# HNC chemical potential of a trace ion: limits and scaling

**Premises.** Ions are hard spheres of one diameter $a$ in a continuum of relative permittivity $\varepsilon_r$, with $\beta=1/k_BT$ and Bjerrum length $l_B=\beta e^2/4\pi\varepsilon_0\varepsilon_r$. The bath is a 1:1 salt with valences $z_j=\pm1$, densities $\rho_j=\rho/2$ and $\kappa^2=4\pi l_B\rho$. A tracer of valence $z>0$ has vanishing density. Its pair potential $u_j$ is infinite for $r<a$ and equals $u_j^C$ outside, where $\beta u_j^C=zz_jl_B/r$. We define $\ln\gamma=\beta\mu^{\rm ex}$ relative to an ideal solution of equal density in the same continuum.

The tracer–bath functions $g_j=1+h_j$ and $c_j$ obey the Ornstein–Zernike equation and the hypernetted-chain (HNC) closure,

$$t_j\equiv h_j-c_j=\sum_k\rho_k\,h_k*c^{b}_{kj},\qquad g_j=e^{-\beta u_j+t_j},$$

where $*$ is a convolution and $c^b_{kj}$ is the direct correlation function of the bath.

**Why the charging integral closes.** Switching on the tracer changes $\ln\gamma$ by $\sum_j\rho_j\int g_j\,\delta(\beta u_j)\,d^3r$. The closure gives $g_j\,\delta(\beta u_j)=-\delta c_j+h_j\,\delta t_j$. Since $t$ is linear in $h$, with a symmetric kernel independent of the tracer, the last term sums and integrates to the variation of $\tfrac12\sum_j\rho_j\int h_jt_j\,d^3r$.

Now split $c_j=c_j^s-\beta u_j^C$ and adopt the convention of summing over $j$ before integrating. Electroneutrality gives $\sum_j\rho_ju_j^C=0$ at each $r$, so

$$\ln\gamma=\sum_j\rho_j\int\left[\tfrac12h_j(h_j-c_j)-c_j^s\right]d^3r.\tag{1}$$

The product $h_jc_j$ keeps the full $c_j$, because the weight $h_j$ spoils the cancellation of the tail.

**Dimensional analysis.** The problem has three lengths, $a$, $l_B$ and $\kappa^{-1}$. Hence $\ln\gamma$ depends on $z$ and two ratios,

$$x=\kappa a,\qquad b=l_B/a.$$

The product $y=zb$ is the contact attraction of a counterion in units of $k_BT$. At fixed $a$, $x\propto(\rho/\varepsilon_rT)^{1/2}$ and $b\propto1/\varepsilon_rT$. With $s=r/a$, the measure is $\rho\,d^3r=(x^2/b)s^2ds$. The core volume $v=4\pi a^3/3$ gives $\rho v=x^2/3b$.

**A further premise.** Everything below assumes a mean-field bath, $c^b_{kj}=-z_kz_jl_B/r$. This drops cores and short-range correlations between bath ions; the tracer keeps its core. Let $n=\sum_j\rho_jz_jh_j$ be the charge density of the cloud and $\phi=n*(l_B/r)$ its potential in units of $k_BT/e$. Then $t_j=-z_j\phi$. With $\psi=zl_B/r+\phi$, the closure and Gauss's law give, for $r>a$,

$$g_j=e^{-z_j\psi},\qquad\nabla^2\psi=\kappa^2\sinh\psi,\qquad-a\psi'(a)=y.\tag{2}$$

**The factor of two in the limiting law.** Work to order $z^2$ and let $a\to0$. The first-order solution is the Debye–Hückel pair $h_j=-zz_jl_Be^{-\kappa r}/r$, $c_j=-\beta u_j^C$. The first term of (1) becomes

$$\tfrac12z^2l_B\kappa^2\int_0^\infty\left(e^{-2\kappa r}-e^{-\kappa r}\right)dr=-\tfrac14z^2l_B\kappa.$$

The second term is of the same order, since the closure requires $c_j^s=h_j-\ln(1+h_j)=h_j^2/2+\dots$. It contributes another $-z^2l_B\kappa/4$, so

$$\ln\gamma=-\tfrac12z^2l_B\kappa=-\tfrac12z^2bx.\tag{3}$$

Setting $c_j^s=0$ would lose half of this result.

**A minimum principle.** Consider

$$\Phi[g]=\rho v+\sum_j\rho_j\int_{r>a}(g_j\ln g_j-g_j+1)\,d^3r+E[n],$$

$$E[n]=\int n\left(\frac{zl_B}{r}+\frac{\phi}{2}\right)d^3r.$$

The entropy integral is convex, and so is $E$, because a Coulomb self-energy is non-negative. The minimum satisfies (2). There $\Phi=-\sum_j\rho_j\int h_j\,d^3r-\tfrac12\int n\phi\,d^3r$, which is (1) with $t_j=-z_j\phi$. Thus $\ln\gamma=\min\Phi$.

**Small potential, any screening.** Expanding the entropy to second order in $h_j$ linearises (2), with solution

$$\psi_0=\frac{p\,e^{-x(s-1)}}{s},\qquad p=\frac{y}{1+x},\qquad n_0=-\rho\psi_0.$$

The minimum is then $\rho v+L$, where

$$L=\frac12\int_{r>a}n_0\frac{zl_B}{r}\,d^3r=-\frac{z^2bx}{2(1+x)}.\tag{4}$$

For $x\ll1$, $L=-\tfrac12z^2bx\,(1-x+\dots)$. For $x\gg1$ it saturates, $L=-\tfrac12z^2b\,(1-1/x+\dots)$, as the cloud contracts onto the core. The two leading forms cross at $x=1$. The core term $\rho v$ cancels $L$ at $x(1+x)=3y^2/2$.

**Bounds on the nonlinear part.** Write $\ln\gamma=\rho v+L-\Delta$. The trial functions $g_\pm=\sqrt{1+\psi_0^2}\mp\psi_0$ carry the charge $n_0$ and bound $\min\Phi$ from above. Replacing $E$ by its tangent at $n_0$ and then minimising, which gives $g_\pm=e^{\mp\psi_0}$, bounds it from below. For all $x$, $b$ and $z$,

$$\rho\int_{r>a}U(\psi_0)\,d^3r\le\Delta\le\rho\int_{r>a}V(\psi_0)\,d^3r,\tag{5}$$

$$U=\tfrac12\psi_0^2-\psi_0\operatorname{arsinh}\psi_0+\sqrt{1+\psi_0^2}-1,\qquad V=\cosh\psi_0-1-\tfrac12\psi_0^2.$$

Both functions begin with $\psi_0^4/24$, and $\psi_0\le p$. Up to a relative correction $O(p^2)$, $\Delta$ therefore equals

$$\Delta_4=\frac{x^2p^4}{24b}\,e^{4x}E_2(4x),\qquad E_2(\xi)=\int_1^\infty\frac{e^{-\xi s}}{s^2}\,ds.\tag{6}$$

The expansion parameter is the contact potential $p$, which passes through 1 at $y=1+x$. Since $e^{4x}E_2(4x)<1/4x$, we have $\Delta_4/|L|<p^2/[48(1+x)]$. As $b\to0$ at fixed $x$ and $z$, the terms $\rho v$, $L$ and $\Delta$ scale as $b^{-1}$, $b$ and $b^3$.

**Dilute salt, any contact attraction.** Let $x\to0$ at fixed $b$ and $z$. The trial $g_\pm=e^{\mp\psi_0}$ exceeds the lower bound on $\Phi$ by the self-energy of the charge density $\rho(\sinh\psi_0-\psi_0)$. Because $\psi_0\le y/s$, the enclosed charge is at most of order $x^2(1+\ln s)$, and that energy is $O(x^4)$. So $\Delta$ reaches its upper bound at order $x^2$. Putting $\psi_0\to y/s$ in $V$ and integrating term by term gives

$$\ln\gamma=-\tfrac12z^2bx+\frac{x^2}{b}A(y)+o(x^2),$$

$$A(y)=\frac13+\frac{y^2}{2}-\sum_{m=2}^\infty\frac{y^{2m}}{(2m)!\,(2m-3)}.\tag{7}$$

For $y\ll1$, $A\to1/3$, and the two terms of $\ln\gamma$ have equal size at $x\simeq3y^2/2$. For $y\gg1$, the sum, which equals $\int_1^\infty s^2V(y/s)\,ds$, is dominated by counterions at contact. Expanding about $s=1$ gives

$$A\simeq-\frac{e^y}{2y}\left(1+\frac4y+\dots\right),$$

and the crossover moves down to $x\simeq y^3e^{-y}$. Between these regimes $A$ changes sign at $y_*=$ 3.34.

**Thin cloud.** Differentiating the minimum of $\Phi$ gives $\partial\ln\gamma/\partial z=\phi(0)=\psi(a)-zb$. For $x\gg1$ at fixed $w=y/2x$, equation (2) becomes planar to leading order, with first integral $\psi'=-2\kappa\sinh(\psi/2)$. Hence $\psi(a)=2\operatorname{arsinh}w$, and integration over $z$ yields

$$\ln\gamma\simeq\rho v-\frac{z^2b}{2}+2z\left[\operatorname{arsinh}w-\frac{\sqrt{1+w^2}-1}{w}\right].\tag{8}$$

For $w\ll1$ the last term is $zw-zw^3/12$, which reproduces the large-$x$ limits of (4) and (6). For $w\gg1$ it is $2z[\ln(y/x)-1]$. The crossover lies near $y=2x$.

**Strong attraction, fixed screening.** The entropy integral is non-negative, and $E\ge-z^2b/2$, the value for a charge $-z$ spread on the core surface. A trial cloud with $z$ extra counterions in a shell of thickness $a/y$ exceeds this value by $O(z\ln y)$. So for $y\to\infty$ at fixed $x$,

$$\ln\gamma-\rho v=-\tfrac12z^2b\left[1+O\!\left(\frac{\ln y}{y}\right)\right].$$

**Trace Mg²⁺ in 1 M NaCl.** Take $z=2$ and $T=$ 298 K, with an assumed $\varepsilon_r=$ 80 and an assumed common diameter $a=$ 0.4 nm. The results belong to this model with its mean-field bath. They are $l_B=$ 0.701 nm and $\kappa^{-1}=$ 0.307 nm, so that $x=$ 1.30, $b=$ 1.75, $y=$ 3.50 and $p=$ 1.52.

| Quantity | Value |
|---|---|
| Limiting law (3) | -4.566 |
| Linear term $L$, from (4) | -1.983 |
| Core term $\rho v$ | 0.323 |
| Quartic term $\Delta_4$, from (6) | 0.031 |
| Bounds (5) on $\Delta$ | 0.023 to 0.033 |
| Resulting bounds on $\ln\gamma$ | -1.692 to -1.683 |

The limiting law exceeds $L$ in magnitude by the factor $1+x=$ 2.30. Although $p>1$, the bounds keep $\Delta$ below a fiftieth of $|L|$, and $\gamma$ lies between 0.184 and 0.186.

Since $x^2$ is proportional to concentration, the model passes $x=1$ at 0.589 M and $p=1$ at 3.70 M, and $\rho v$ cancels $L$ at 8.6 M. The threshold $y_*$ corresponds to a diameter of 0.420 nm. The assumed diameter is smaller, so $A=$ −0.79 is negative, and on dilution $\ln\gamma$ approaches the limiting law from below.

The NaCl concentration is varied in the plot at fixed $z=2$, $T=$ 298 K, $\varepsilon_r=$ 80 and $a=$ 0.4 nm, to compare the limiting law (3) and the linear term $L$ with the bounds on $\ln\gamma$ that follow from (5). The two bounds nearly coincide on this scale, and they leave the limiting law well before $x=1$. They stay much closer to $L$, rising above it at high concentration as the core term $\rho v$ grows.

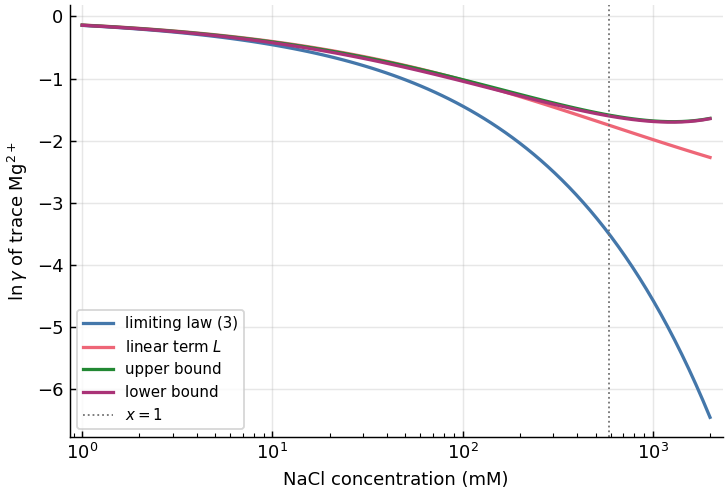

